Dear Clara,

The soakage of your anodic Ta2O5 capacitor, the voltage that returns after a short has been lifted, follows from its capacitance spectrum once that spectrum is turned into a function of time. The seven problems below do this for a linear, time-invariant capacitor without leakage, with

$$C^*(\omega)=C_\infty+\frac{\Delta C}{1+(i\omega\tau)^a},\qquad 0<a<1 .$$

The time factor is $e^{+i\omega t}$ and powers take their principal branch. $C_\infty$ holds the prompt charge, and $\Delta C>0$ the slow, Cole-Cole part.

Let a voltage $V_0$ be held for an unlimited time and removed at $t=0$. The slow charge that remains defines the decay function $\varphi$ through $q(t)=\Delta C\,V_0\,\varphi(t)$, with $\varphi(0)=1$ and $\varphi(\infty)=0$. With $f=-d\varphi/dt$, superposition gives for any voltage history

$$q(t)=\Delta C\int_{-\infty}^{t} f(t-t')\,V(t')\,dt' .$$

A hat marks a Laplace transform, $\hat\varphi(s)=\int_0^\infty e^{-st}\varphi(t)\,dt$.

## Problem 1. From the spectrum to a Laplace transform

*Take $f$ to be integrable and find $\hat\varphi(s)$.*

**Solution.** A voltage proportional to $e^{i\omega t}$ in the superposition integral gives $q=\Delta C\,\hat f(i\omega)\,V$. Comparison with the spectrum yields $\hat f(i\omega)=1/[1+(i\omega\tau)^a]$.

For $\mathrm{Re}\,s>0$ the number $(s\tau)^a$ has a positive real part, so $1/[1+(s\tau)^a]$ is analytic and bounded there. So is $\hat f(s)$, because $f$ is integrable. The two functions are continuous up to the imaginary axis and agree on it, hence they agree for $\mathrm{Re}\,s>0$.

Integration by parts gives $\hat f(s)=1-s\hat\varphi(s)$. Therefore

$$\hat\varphi(s)=\frac1s\,\frac{(s\tau)^a}{1+(s\tau)^a}=\frac{\tau^a s^{a-1}}{1+(s\tau)^a}.$$

## Problem 2. The decay function as a series

*Invert this transform and read off the short-time law.*

**Solution.** For real $s>1/\tau$ a geometric series applies:

$$\hat\varphi(s)=\frac1s\,\frac{1}{1+(s\tau)^{-a}}=\sum_{n=0}^{\infty}(-1)^n\,\frac{\tau^{-an}}{s^{an+1}} .$$

Since $\int_0^\infty t^{p}e^{-st}dt=\Gamma(1+p)/s^{p+1}$, each term is the transform of $(-1)^n(t/\tau)^{an}/\Gamma(1+an)$. The transforms of the absolute values also sum to a finite number, so sum and integral may be exchanged. A continuous function is fixed by its Laplace transform, and so

$$\boxed{\varphi(t)=E_a\!\left[-\left(\frac t\tau\right)^a\right],\qquad E_a(z)=\sum_{n=0}^\infty\frac{z^n}{\Gamma(1+an)}}$$

$E_a$ is the Mittag-Leffler function. The first two terms give the short-time law

$$\varphi(t)\simeq 1-\frac{(t/\tau)^a}{\Gamma(1+a)},\qquad t\ll\tau .$$

Its slope grows without bound as $t\to0$, because $a<1$.

## Problem 3. The equation of motion

*Define the Caputo derivative of order $a$ by*

$$D^a\varphi(t)=\frac{1}{\Gamma(1-a)}\int_0^t\frac{\varphi'(t')}{(t-t')^{a}}\,dt' .$$

*Show that $\varphi$ is the solution of $\tau^aD^a\varphi=-\varphi$ with $\varphi(0)=1$, among continuous functions for which the transforms below exist.*

**Solution.** The derivative is a convolution of $\varphi'$ with $t^{-a}/\Gamma(1-a)$. Their transforms are $s\hat\varphi-1$ and $s^{a-1}$. The equation becomes

$$\tau^a\left(s^a\hat\varphi-s^{a-1}\right)=-\hat\varphi
\quad\Longrightarrow\quad
\hat\varphi=\frac{\tau^as^{a-1}}{1+(s\tau)^a}.$$

This is the transform of Problem 1, so the solution is the function of Problem 2. The weight $(t-t')^{-a}$ carries the memory: the equation at time $t$ involves the rate of change at all times since the voltage was removed.

## Problem 4. A spectrum of rates, and long times

*Write $\varphi$ as a superposition of exponentials. Show that $f$ is positive and decreasing, and find the long-time law.*

**Solution.** Put $x=t/\tau$ and measure $s$ in units of $1/\tau$, so that the transform is $F(s)=s^{a-1}/(1+s^a)$. A pole would need $s^a=-1$, that is $|\arg s|=\pi/a>\pi$, which lies outside the principal branch. The inversion contour can therefore be folded onto the cut along the negative real axis. The small circle around $s=0$ contributes nothing, because $sF(s)\to0$ there, and the large arcs vanish by Jordan's lemma. What remains is

$$\varphi=-\frac1\pi\int_0^\infty e^{-kx}\,\mathrm{Im}\,F(ke^{i\pi})\,dk=\int_0^\infty K(k)\,e^{-kx}\,dk,$$

$$K(k)=\frac{\sin(\pi a)}{\pi}\,\frac{k^{a-1}}{1+2k^a\cos(\pi a)+k^{2a}} .$$

The denominator is $|1+k^ae^{i\pi a}|^2>0$ and $\sin(\pi a)>0$, so $K>0$. Every exponential in the integral falls with time, and so does its slope in magnitude. Hence $f>0$ and $f$ decreases. Its integral over all times is $\varphi(0)-\varphi(\infty)=1$, which confirms the premise of Problem 1.

At large $x$ the integral is governed by small $k$, where $K\simeq\sin(\pi a)\,k^{a-1}/\pi$. Watson's lemma gives $\varphi\simeq\sin(\pi a)\,\Gamma(a)\,x^{-a}/\pi$. With the reflection formula $\Gamma(a)\Gamma(1-a)=\pi/\sin(\pi a)$ this is

$$\varphi(t)\simeq\frac{(t/\tau)^{-a}}{\Gamma(1-a)},\qquad t\gg\tau .$$

## Problem 5. The case $a=1/2$

*Sum the series for $a=1/2$.*

**Solution.** The even terms $n=2m$ are $x^m/m!$ and add up to $e^x$. The odd terms add up to $-g(x)$ with

$$g(x)=\sum_{m=0}^\infty\frac{x^{m+1/2}}{\Gamma(m+3/2)},\qquad
g'(x)=\frac1{\sqrt{\pi x}}+g(x),\qquad g(0)=0 .$$

The solution of this first-order equation is

$$g(x)=e^x\int_0^x\frac{e^{-y}}{\sqrt{\pi y}}\,dy=e^x\,\mathrm{erf}\sqrt x ,$$

where $y=z^2$ turns the integral into the error function. Thus

$$\varphi(t)=e^{t/\tau}\,\mathrm{erfc}\sqrt{t/\tau},\qquad a=\tfrac12 .$$

## Problem 6. Charge, short, open

*An uncharged capacitor is held at $V_0$ for a time $t_c$, shorted from $t=0$ to $t=t_s$ through a negligible resistance, and then left open. Find the voltage $V(u)$ at a time $u$ after opening.*

**Solution.** The charging step alone leaves the slow charge $\Delta C\,V_0\,P(t)$ at $t\ge0$, with

$$P(t)=\int_t^{t+t_c}f(t')\,dt'=\varphi(t)-\varphi(t+t_c).$$

At the end of the short $V=0$, and the plates hold $\Delta C\,V_0P(t_s)$. Once the circuit is open this charge is conserved. Division by $C_\infty$, with $r=\Delta C/C_\infty$, gives

$$V(u)+r\int_0^u f(u-v)V(v)\,dv=G(u),\qquad G(u)=rV_0\left[P(t_s)-P(t_s+u)\right].$$

The integral is the slow charge drawn by the returning voltage itself. In Laplace form $\hat V=\hat G/(1+r\hat f)$, and with the $\hat f$ of Problem 1

$$\frac{1}{1+r\hat f}=\frac{1+(s\tau)^a}{1+r+(s\tau)^a}=1-\frac{r}{1+r}\,\frac{1}{1+(s\tau_o)^a},\qquad \tau_o=\frac{\tau}{(1+r)^{1/a}} .$$

The open capacitor is thus again governed by a Mittag-Leffler decay with the same $a$ and a shorter time $\tau_o$:

$$\boxed{V(u)=G(u)-\frac{r}{1+r}\int_0^u f_o(u-v)\,G(v)\,dv,\qquad f_o(u)=-\frac{d}{du}E_a\!\left[-\left(\frac u{\tau_o}\right)^a\right]}$$

By Problem 4, $f$ decreases, so $G'(u)=rV_0[f(t_s+u)-f(t_s+u+t_c)]>0$. Also $f_o$ is positive with unit area. The integral therefore lies between 0 and $G(u)$, which bounds the voltage:

$$\frac{G(u)}{1+r}\le V(u)\le G(u).$$

As $u\to\infty$, $P(t_s+u)\to0$ and the integral tends to $G(\infty)$. The final voltage is

$$V(\infty)=\frac{r}{1+r}\,V_0\left[\varphi(t_s)-\varphi(t_s+t_c)\right].$$

## Problem 7. Numbers for the tantalum oxide capacitor

*Take a model of an anodic Ta2O5 capacitor with assumed parameters $a=1/2$, $\tau=$ 50 s and $r=$ 0.02. It is charged at 10 V for 600 s and shorted for 10 s. What voltage returns?*

**Solution.** Problem 5 supplies $\varphi$. At the end of the short

$$P(t_s)=\varphi(t_s)-\varphi(t_s+t_c)=0.644-0.156=0.488.$$

This is the fraction of the static slow charge $\Delta C\,V_0$ still held in the oxide. The formulas of Problem 6, with $\tau_o=$ 48.1 s, then give:

| Time after opening (s) | $G$ (mV) | $V$ (mV) |
|---|---|---|
| 10 | 17.8 | 17.7 |
| 100 | 61.8 | 61.0 |
| 1000 | 92.7 | 91.1 |

The final voltage is 95.7 mV. At the last time in the table the model has reached 95.2 % of it, although that time is 20.0 times $\tau$.

The voltage climbs over several decades of time before it levels off, and a longer short lowers the whole curve. Plotted is $V(u)$ for shorts between 10 s and 100 s, with $a=1/2$, $\tau=$ 50 s, $r=$ 0.02 and charging at 10 V for 600 s held fixed. The horizontal line marks the final voltage after the shortest of these shorts.

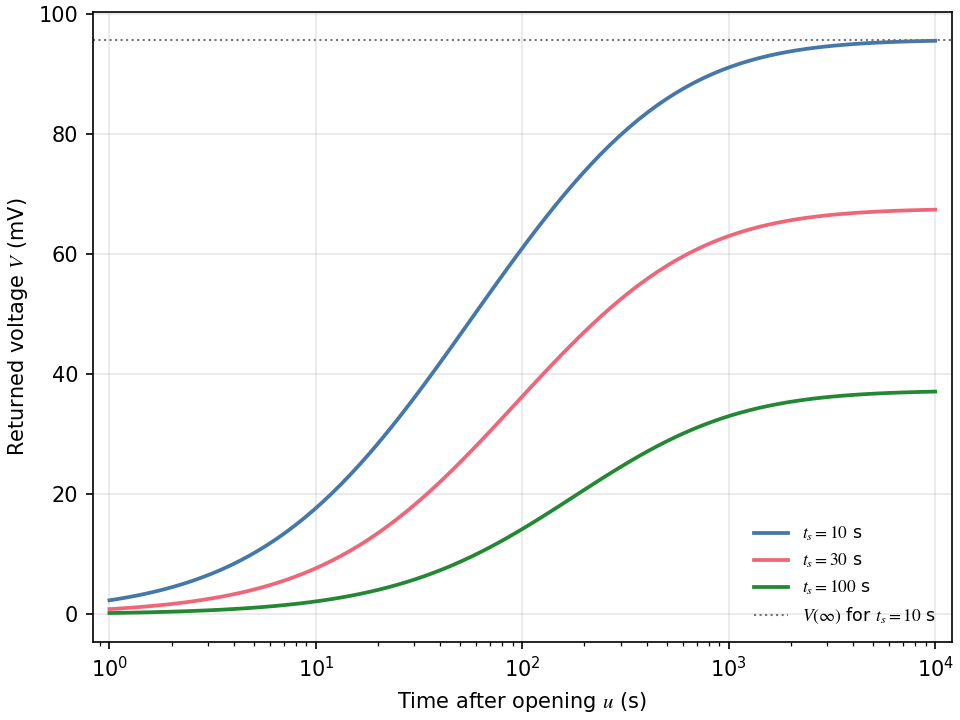

The slow tail of Problem 4 tells you what a longer short achieves. For a capacitor charged for an unlimited time, $\varphi(t_s+t_c)\to0$, and for $t_s\gg\tau$

$$V(\infty)\simeq\frac{r}{1+r}\,V_0\sqrt{\frac{\tau}{\pi t_s}} .$$

In this model, then, once the short is much longer than $\tau$, you have to make it four times as long to halve the voltage that finally returns to the fully soaked capacitor.